# Charge transfer in a slow Li⁺ + Na collision

## Problem

A Li⁺ ion of mass $M=$ 7 amu and laboratory energy $E$ collides head-on with a Na atom at rest. The valence electron is described by two orthonormal states, $|1\rangle$ for Li⁺ + Na and $|2\rangle$ for Li + Na⁺, treated as independent of the internuclear distance $R$. In this basis

$$H=\begin{pmatrix}\Delta/2&V\\V&-\Delta/2\end{pmatrix},\qquad V=V_0e^{-R/a}.$$

The assumed parameters are $\Delta=$ 0.25 eV, $V_0=$ 10 eV and $a=$ 1 Å; all numerical results are those of this model.

The nuclei move classically at the constant relative speed $v=\sqrt{2E/M}$. They pass twice through the distance $R_c$ at which $V=\Delta/2$. For the inward passage take $R=R_c-vt$ and continue the exponential to all times, $-\infty<t<\infty$. The outward passage is the time reverse of the inward one. In between, the nuclei are reflected and the electron follows the adiabatic states, which acquire a relative phase $\varphi$.

(a) Derive the probability $P$ of a transition between the adiabatic states of an analytic two-level Hamiltonian in the limit $v\to0$.

(b) Evaluate $P$ for one passage at $E=$ 20 eV.

(c) Solve the passage in closed form, and find the energy below which the relative error of $P$ is less than $\eta=$ 0.01.

(d) Find the charge-transfer probability of the whole collision, averaged over $\varphi$, at 10, 20, 50 and 100 eV.

## Solution

### (a) The Dykhne–Davis–Pechukas formula

In this part both $\Delta$ and $V$ may depend on time; they are real for real $t$. Define the gap, mixing angle and phase by

$$\varepsilon=E_+-E_-=2\sqrt{(\Delta/2)^2+V^2},\qquad \tan\theta=\frac{V}{\Delta/2},\qquad w(t)=\frac1\hbar\int_0^t\varepsilon\,dt'.$$

The eigenvectors are $|+\rangle=(\cos\frac\theta2,\sin\frac\theta2)$ and $|-\rangle=(-\sin\frac\theta2,\cos\frac\theta2)$. Inserting $\psi=c_+e^{-iw/2}|+\rangle+c_-e^{iw/2}|-\rangle$ into the Schrödinger equation gives

$$\frac{dc_+}{dw}=g\,e^{iw}c_-,\qquad \frac{dc_-}{dw}=-g\,e^{-iw}c_+,\qquad g=\frac12\frac{d\theta}{dw}.\tag{1}$$

The two off-diagonal elements of a unitary two-by-two matrix have equal moduli, so upward and downward transitions are equally probable. We may therefore start from $c_-=1$, $c_+=0$ and calculate $P=|c_+(\infty)|^2$. The premises are:

1. $H$ is an analytic function of $z=vt/a$, and the gap does not vanish on the real axis.
2. $\varepsilon^2$ has a simple zero at $t_c$ in the upper half-plane. With $w_c=w(t_c)$, a level line $\operatorname{Im}w=\operatorname{Im}w_c$ runs from $\operatorname{Re}t=-\infty$ through $t_c$ to $+\infty$. No other zero of the gap and no singularity of $H$ lies on this line or between it and the real axis.
3. $d\theta/dt$ and $g$ decay exponentially at both ends of that region.

Equations (1) can then be integrated along the level line, indented below $t_c$, with the same limiting amplitudes as on the real axis. Put $x=w-w_c$, $c_+=e^{iw_c}A$ and $c_-=B$:

$$\frac{dA}{dx}=g\,e^{ix}B,\qquad \frac{dB}{dx}=-g\,e^{-ix}A.\tag{2}$$

On the line $x$ is real and the exponentials have unit modulus. Since $g\propto v$ at fixed $z$, integration by parts shows that a stretch away from $t_c$ changes $A$ and $B$ by $O(v)$. As $v\to0$, the transition is thus determined by the neighbourhood of $t_c$.

There one factor of $\varepsilon^2=(\Delta+2iV)(\Delta-2iV)$ has a simple zero. Take it to be the first; the other choice reverses the signs of $g$ and $A$. From

$$e^{2i\theta}=\frac{\Delta+2iV}{\Delta-2iV}$$

we obtain $\theta\simeq\frac1{2i}\ln(t-t_c)+\text{const}$, while $x\propto(t-t_c)^{3/2}$. Hence $g\to-i/(6x)$ as $v\to0$ at fixed $x$. With $y=-ix/2$, equations (2) become

$$\frac{dA}{dy}=-\frac{i}{6y}e^{-2y}B,\qquad \frac{dB}{dy}=\frac{i}{6y}e^{2y}A.$$

Let $k_\mu=\sqrt{2y/\pi}\,K_\mu(y)$, where $K_\mu$ is the modified Bessel function of the second kind. Its recurrence relations show that a solution is

$$A=\frac{e^{-y}}{2i}\left(k_{1/3}-k_{2/3}\right),\qquad B=\frac{e^{y}}{2}\left(k_{1/3}+k_{2/3}\right).$$

As $x$ passes below the origin from $-\infty$ to $+\infty$, $\arg y$ increases from $\pi/2$ to $3\pi/2$. At the start $k_\mu\simeq e^{-y}$, so $A\to0$ and $B\to1$ as required. At the end, the continuation formula

$$K_\mu(y)=2\cos(\pi\mu)\,K_\mu(ye^{-i\pi})-K_\mu(ye^{-2i\pi})$$

gives $k_\mu\simeq e^{-y}+2i\cos(\pi\mu)\,e^{y}$, and therefore

$$A\to\cos\frac\pi3-\cos\frac{2\pi}3=1.$$

Thus $|c_+(\infty)|=|e^{iw_c}|$ in the adiabatic limit. This is the Dykhne–Davis–Pechukas formula, with unit prefactor:

$$\boxed{P=\exp\left[-\frac2\hbar\operatorname{Im}\int_0^{t_c}(E_+-E_-)\,dt\right]}\tag{3}$$

Any real lower limit gives the same result, because the gap is real on the real axis.

### (b) Exponential coupling

On the inward passage $V=\frac\Delta2e^z$, so $\varepsilon=\Delta s$ with $s=\sqrt{1+e^{2z}}$. Introducing $\delta=\Delta a/\hbar v$, we have

$$w=\delta\,[F(z)-F(0)],\qquad F=s+z-\ln(1+s),\qquad g=\frac{e^z}{2\delta s^3},$$

as follows from $dF/dz=s$ and $d\theta/dz=e^z/s^2$. The gap vanishes at $z=i\pi(n+\frac12)$ with integer $n$. At the lowest zero in the upper half-plane, $z_c=i\pi/2$, we have $s=0$ and $F=i\pi/2$.

The left branch of the level line is $\operatorname{Im}z=\pi/2$, $\operatorname{Re}z<0$, where $s$ is real. For fixed $\operatorname{Re}z>0$, $\operatorname{Im}F$ increases with $\operatorname{Im}z$ at the rate $\operatorname{Re}s>0$. It starts from zero on the real axis and reaches $\pi/2+\sigma-\arctan\sigma>\pi/2$ at $\operatorname{Im}z=\pi/2$, where $s=i\sigma$ with $\sigma>0$. The right branch therefore lies inside the strip $0<\operatorname{Im}z<\pi/2$, which contains no zero of the gap. Both $d\theta/dz$ and $g$ decay exponentially at its ends, so the three premises hold.

Equation (3) gives

$$P=e^{-\pi\delta}=e^{-\sqrt{E_0/E}},\qquad E_0=\frac M2\left(\frac{\pi\Delta a}{\hbar}\right)^2,\tag{4}$$

with $E_0=$ 516 eV. The strength $V_0$ drops out of $P$; it fixes the position of the passage, $R_c=a\ln[V_0/(\Delta/2)]=$ 4.38 Å.

At $E=$ 20 eV the speed is $v=$ 23.5 km/s, and the zero lies at $\operatorname{Im}t_c=\pi a/2v=$ 6.69 fs. The imaginary part of the action is $\Delta\operatorname{Im}t_c=$ 1.67 eV fs. With $\hbar=$ 0.658 eV fs, the exponent is $\pi\delta=$ 5.08, and $P=$ 0.00621.

### (c) Closed-form solution

In the variable $\rho=\delta e^z/2$, the components of $\psi$ in the basis $|1\rangle,|2\rangle$ obey

$$i\frac{d\psi_1}{d\rho}=\frac{\delta}{2\rho}\psi_1+\psi_2,\qquad i\frac{d\psi_2}{d\rho}=\psi_1-\frac{\delta}{2\rho}\psi_2.$$

With $\kappa=-i\delta/2$ and a normalization constant $N$, the solution that starts in $|1\rangle=|+\rangle$ at $\rho\to0$ is given by Bessel functions:

$$\psi_1=N\sqrt\rho\,J_{\kappa-1/2}(\rho),\qquad \psi_2=-iN\sqrt\rho\,J_{\kappa+1/2}(\rho).$$

For $\rho\to\infty$ these are proportional to $\cos(\rho-\pi\kappa/2)$ and $-i\sin(\rho-\pi\kappa/2)$, with a common factor. In the same limit $\theta\to\pi/2$, so the amplitudes of $|\pm\rangle$ are proportional to

$$\psi_1\pm\psi_2\propto e^{\mp i\rho}\,e^{\pm\pi\delta/4}.$$

The final populations of $|-\rangle$ and $|+\rangle$ are in the ratio $e^{-\pi\delta}$. The transition probability of the model at any speed is therefore

$$p=\frac1{1+e^{\pi\delta}}=\frac{P}{1+P}.\tag{5}$$

For $v\to0$ this confirms both the exponent and the prefactor of Eq. (4). The relative error $(P-p)/p$ equals $P$ itself. It is less than $\eta$ for energies below $E_0/\ln^2(1/\eta)=$ 24.4 eV.

### (d) The whole collision

At large separation $|+\rangle=|1\rangle$ and $|-\rangle=|2\rangle$, so charge transfer means entering in $|+\rangle$ and leaving in $|-\rangle$. Because $H$ is real, the outward propagator is the transpose of the inward one and has the same transition probability $p$.

Two paths lead to transfer: a transition on the way in and none on the way out, or the reverse. Each has an amplitude of modulus $\sqrt{p(1-p)}$. Their interference term is sinusoidal in $\varphi$ and averages to zero, which leaves

$$W=2p(1-p)=\frac{1}{2\cosh^2(\pi\delta/2)}.\tag{6}$$

| $E$ (eV) | $v$ (km/s) | $\pi\delta$ | $P$, Eq. (4) | $p$, Eq. (5) | $W$, Eq. (6) |
|---|---|---|---|---|---|
| 10 | 16.6 | 7.19 | 7.57 × 10⁻⁴ | 7.56 × 10⁻⁴ | 0.00151 |
| 20 | 23.5 | 5.08 | 0.00621 | 0.00617 | 0.0123 |
| 50 | 37.1 | 3.21 | 0.0402 | 0.0386 | 0.0743 |
| 100 | 52.5 | 2.27 | 0.103 | 0.0934 | 0.169 |

Lowering the energy from 100 eV to 10 eV reduces the transfer probability by a factor of 112. In the adiabatic limit $W\simeq2P=2e^{-\sqrt{E_0/E}}$, which vanishes faster than any power of the collision speed.

The curves of the adiabatic result $P$ and the exact single-passage probability $p$ merge at low energy, agreeing to within $\eta=$ 0.01 below 24.4 eV, while at higher energies $P$ lies increasingly above $p$. They are plotted against $E$ together with the transfer probability $W$ of the whole collision, for $M=$ 7 amu, $\Delta=$ 0.25 eV and $a=$ 1 Å. At low energy $W$ runs a factor of two above them, and at high energy it levels off towards $1/2$.

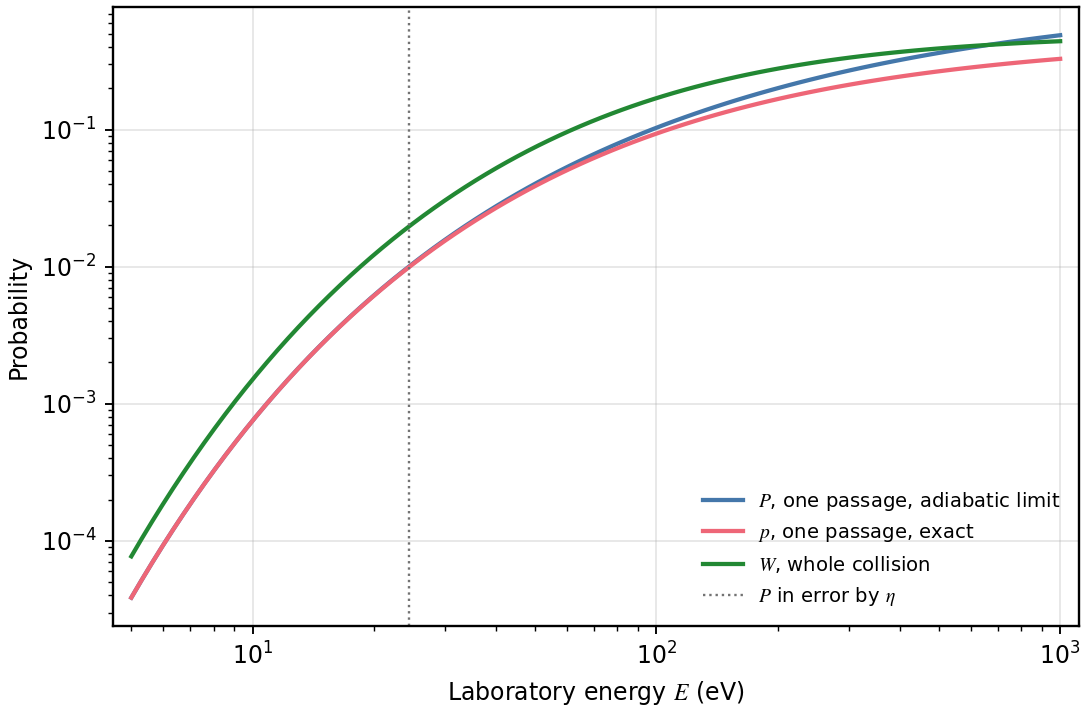

